\subsection*{Problem 1. The liquid plug}

A horizontal round channel of bore $D$ and cross-section $S=\pi D^2/4$ is closed at $x=0$. Vapour fills $0<x<X+\xi$. A liquid plug of fixed length $L$, density $\rho_l$ and kinematic viscosity $\nu_l$ follows, and a constant pressure $p_b$ acts behind it. The capillary pressure jumps at the two menisci are equal and cancel. Find the equation of motion for the displacement $\xi$, if the wall drag at each instant is that of steady laminar flow at the mean velocity $v=\dot\xi$.

\textbf{Lecturer.} Steady laminar flow with mean velocity $v$ has the profile $w(r)=2v(1-4r^2/D^2)$. What is the drag?

\textbf{Student.} The wall shear stress is $8\rho_l\nu_l v/D$. Multiplied by the wetted area $\pi DL$ it gives $8\pi\rho_l\nu_l Lv$.

\textbf{Lecturer.} Newton's law for the mass $\rho_l SL$ then reads
\begin{equation}
\rho_l SL\,\ddot\xi=S(p-p_b)-8\pi\rho_l\nu_l L\,\dot\xi .
\end{equation}
Division by the mass gives
\begin{equation}
\ddot\xi+a\dot\xi=\frac{p-p_b}{\rho_l L},\qquad a=\frac{32\nu_l}{D^2}.
\label{plug}
\end{equation}

\textbf{Student.} You used a steady drag law in an accelerating liquid. What justifies that?

\textbf{Lecturer.} Here it is a premise. Problem 4 replaces it by the solution for an accelerating laminar liquid.

\subsection*{Problem 2. The vapour}

The condenser wall begins at $x_c<X$ and has temperature $T_c$. A liquid film covers it wherever vapour touches it. The vapour is an ideal gas at uniform pressure, and it and the film surface stay at $T_v$. The heat flux into the wall is $U(T_v-T_c)$, with a constant film condensation coefficient $U$. The evaporator supplies vapour at a constant rate, and the condensate returns to it, so the plug keeps its mass. Find the pressure change for a small $\xi$.

\textbf{Lecturer.} With latent heat $h_{fg}$ per unit mass, the condensation rate is the heat flow divided by $h_{fg}$:
\begin{equation}
\dot m_{\rm cond}=\frac{\pi D\,U(T_v-T_c)}{h_{fg}}\,(X+\xi-x_c).
\end{equation}
At $\xi=0$ it balances the evaporation. The vapour mass $m=m_0+\delta m$ therefore obeys
\begin{equation}
\frac{d\,\delta m}{dt}=-\beta\xi,\qquad
\beta=\frac{\pi D\,U(T_v-T_c)}{h_{fg}} .
\end{equation}

\textbf{Student.} Compression raises the saturation temperature. Shouldn't the film surface warm up and condense more vapour?

\textbf{Lecturer.} The premise of a fixed film-surface temperature removes that response. The threshold we derive belongs to a model without it.

\textbf{Student.} Then the pressure follows from the gas law alone. At fixed temperature $p$ is proportional to $m/(X+\xi)$, so to first order
\begin{equation}
\frac{p-p_b}{p_b}=\frac{\delta m}{m_0}-\frac{\xi}{X},\qquad m_0=\rho_v SX ,
\label{gas}
\end{equation}
where $\rho_v$ is the vapour density at equilibrium.

\textbf{Lecturer.} Yes. The second term is a gas spring. The first carries the memory of past displacements, because $\delta m$ is a time integral of $\xi$.

\subsection*{Problem 3. The threshold}

Combine the two balances and find when a small displacement grows as an oscillation.

\textbf{Student.} I expect stability. If the plug moves outward, it exposes more cold wall, more vapour condenses, the pressure falls, and the plug is pulled back.

\textbf{Lecturer.} Check the timing. Let $\xi=A\cos\omega t$. Integrate the mass balance and compare the result with the velocity.

\textbf{Student.} I get
\begin{equation}
\delta m=-\frac{\beta A}{\omega}\sin\omega t,\qquad \dot\xi=-\omega A\sin\omega t .
\end{equation}
They are in phase. So the mass part of the pressure pushes along the motion and does positive work.

\textbf{Lecturer.} That work competes with the drag. For the full criterion define
\begin{equation}
\omega_0^2=\frac{p_b}{\rho_l LX},\qquad
\Gamma=\frac{\beta}{\rho_v S}=\frac{4U(T_v-T_c)}{\rho_v h_{fg}D}.
\end{equation}
Insert \eqref{gas} into \eqref{plug} and let all perturbations vary as $e^{st}$. The mass balance gives $\delta m=-\beta\xi/s$, and after multiplication by $s$
\begin{equation}
s^3+as^2+\omega_0^2s+\omega_0^2\Gamma=0 .
\label{cubic}
\end{equation}
For $T_v>T_c$ all coefficients are positive, so no real root is zero or positive. A real cubic has a real root; call it $-r$, with $r>0$. Let the other two roots have sum $2\gamma$ and product $q$. Comparison of coefficients gives
\begin{equation}
a=r-2\gamma,\qquad \omega_0^2=q-2\gamma r,\qquad \omega_0^2\Gamma=rq .
\end{equation}

\textbf{Student.} Then I can form $\omega_0^2(\Gamma-a)$:
\begin{equation}
rq-(r-2\gamma)(q-2\gamma r)=2\gamma\,(r^2+q-2\gamma r)=2\gamma\,(r^2+\omega_0^2),
\end{equation}
and therefore
\begin{equation}
\gamma=\frac{\omega_0^2(\Gamma-a)}{2(r^2+\omega_0^2)} .
\end{equation}

\textbf{Lecturer.} If $\Gamma>a$, the two roots have a positive sum. They can't be real, since real roots are negative. They form a complex pair with growth rate $\gamma>0$, which is a growing oscillation. If $\Gamma<a$, their sum is negative and their product $q=\omega_0^2\Gamma/r$ is positive, so both decay. The condition $\Gamma>a$ reads
\begin{equation}
\boxed{\,U(T_v-T_c)>\frac{8\nu_l\rho_v h_{fg}}{D}\,}
\label{threshold}
\end{equation}

\textbf{Student.} The plug length has vanished. A longer plug has more drag, so why is it no harder to excite?

\textbf{Lecturer.} Drag and inertia both grow in proportion to $L$, so their ratio $a$ doesn't contain it. The vapour length cancels as well: a larger $X$ softens the gas spring and dilutes the mass change by the same factor. Both lengths remain in the frequency. At threshold \eqref{cubic} factors into $(s+a)(s^2+\omega_0^2)=0$, so the neutral plug oscillates at $\omega_0$.

\textbf{Student.} And does this prove that a steady oscillation follows?

\textbf{Lecturer.} It proves that small oscillations grow. Their final amplitude requires the nonlinear equations.

\subsection*{Problem 4. Drag in an accelerating plug}

Drop the steady drag law. Keep laminar, fully developed axial flow along the whole plug, and find the neutral condition.

\textbf{Student.} This is my objection from Problem 1. In an oscillation the liquid near the wall and the liquid on the axis needn't move in step.

\textbf{Lecturer.} So solve for the profile. With the factor $e^{st}$, the pressure difference $\delta p=p-p_b$ drives the axial velocity $w(r)$:
\begin{equation}
s\,w=\frac{\delta p}{\rho_l L}+\frac{\nu_l}{r}\frac{d}{dr}\!\left(r\frac{dw}{dr}\right),\qquad w(D/2)=0 .
\end{equation}
The solution regular on the axis is
\begin{equation}
w=\frac{\delta p}{\rho_l Ls}\left[1-\frac{I_0(2zr/D)}{I_0(z)}\right],\qquad
z=\frac D2\sqrt{\frac{s}{\nu_l}},
\end{equation}
where $I_n$ is the modified Bessel function of the first kind. Its average over the cross-section is
\begin{equation}
v=\frac{\delta p}{\rho_l Ls}\,\frac{1}{H},\qquad H(s)=\frac{I_0(z)}{I_2(z)} .
\end{equation}

\textbf{Student.} With $v=s\xi$ this becomes $s^2H\xi=\delta p/(\rho_l L)$. The vapour side hasn't changed, so
\begin{equation}
s^3H(s)+\omega_0^2(s+\Gamma)=0 .
\label{full}
\end{equation}
The steady drag law corresponds to $H=1+a/s$.

\textbf{Lecturer.} Set $s=i\omega$ and $H=P-iQ$, with real $P$ and $Q$. The imaginary and real parts of \eqref{full} give
\begin{equation}
\omega^2P=\omega_0^2,\qquad \Gamma=\frac{\omega Q}{P},
\end{equation}
and the neutral condition is
\begin{equation}
U(T_v-T_c)=\frac{\rho_v h_{fg}D}{4}\,\frac{\omega Q}{P}.
\label{neutral}
\end{equation}

\textbf{Student.} For slow oscillations this must return the 8, mustn't it?

\textbf{Lecturer.} Expand it. For small $z$,
\begin{equation}
H=\frac{8}{z^2}+\frac43+O(z^2)=\frac as+\frac43+O(z^2).
\end{equation}
Hence $P\to 4/3$ and $\omega Q\to a$, and \eqref{neutral} tends to $6\nu_l\rho_v h_{fg}/D$.

\textbf{Student.} So the slow limit has 6 in place of 8. Where did the difference come from?

\textbf{Lecturer.} From inertia. The profile is parabolic in that limit, and its acceleration adds a wall force proportional to $\dot v$. The plug responds as if its mass were $4/3$ of $\rho_l SL$. The 8 in \eqref{threshold} belongs to the premise that the drag depends on $v$ alone.

The scaled neutral flux $U(T_v-T_c)D/(\nu_l\rho_v h_{fg})$ is plotted against $|z|=(D/2)\sqrt{\omega/\nu_l}$, the only parameter on which it depends. For the resolved profile it starts at the slow limit 6, crosses the steady-drag value 8 and keeps rising, so the steady drag law overestimates the threshold for slow oscillations and underestimates it for fast ones.

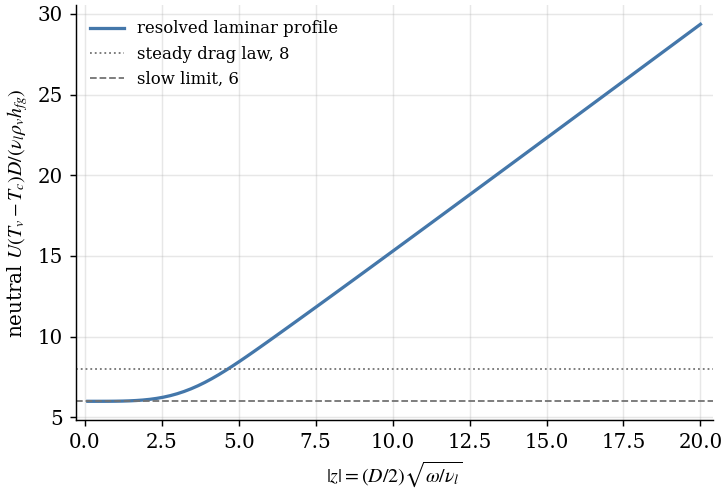

\subsection*{Problem 5. An ammonia plug in an aluminium channel}

The bore is 1 mm and the vapour is at 290 K. Find the temperature difference at which oscillation sets in under the steady drag law, and the neutral difference for the resolved profile.

\textbf{Lecturer.} We treat a model plug. The molecular mass is 17.03 amu. The assumed parameters are:
\begin{itemize}
\item vapour pressure 0.8 MPa
\item liquid density 600 kg/m$^3$
\item kinematic viscosity 0.25 mm$^2$/s
\item latent heat 1200 kJ/kg
\item film condensation coefficient 1 W/(cm$^2$\,K)
\item plug length 100 mm and vapour length 100 mm
\end{itemize}

\textbf{Student.} Where does the aluminium enter?

\textbf{Lecturer.} The wall is rigid and its condenser part has the uniform temperature $T_c$. Under these premises it enters through $D$ and $T_c$, and no other property of the metal appears in the equations.

\textbf{Student.} The ideal gas law gives $\rho_v=$ 5.65 kg/m$^3$. From \eqref{threshold} the threshold flux is 1.36 W/cm$^2$. Division by $U$ gives
\begin{equation}
T_v-T_c=\text{1.36 K}.
\end{equation}
But may I use the steady drag law here?

\textbf{Lecturer.} Test it with the frequency. The first neutral condition of Problem 4 gives $\omega=$ 352 s$^{-1}$, and then $|z|=$ 18.8. The slow limit needs $|z|\ll1$, so it doesn't apply to this plug.

\textbf{Student.} Then I use \eqref{neutral}. At this frequency $P=$ 1.075 and $Q=$ 0.0843, and
\begin{equation}
T_v-T_c=\text{4.68 K}.
\end{equation}
That is 3.45 times the first answer. How do I know that a colder wall makes the oscillation grow and not decay?

\textbf{Lecturer.} Differentiate \eqref{full} with respect to $\Gamma$:
\begin{equation}
\frac{ds}{d\Gamma}=-\frac{\omega_0^2}{3s^2H+s^3H'(s)+\omega_0^2}.
\end{equation}
At the neutral point its real part is 0.504. It is positive, so raising $T_v-T_c$ past the neutral value turns the neutral oscillation into a growing one.

\textbf{Student.} So for the wall temperature I have two answers.

\textbf{Lecturer.} Each with its premise. With steady drag, the model plug starts to oscillate when the condenser wall falls below 288.6 K. With the resolved laminar profile, the neutral wall temperature is 285.3 K, and growth begins as the wall cools past it.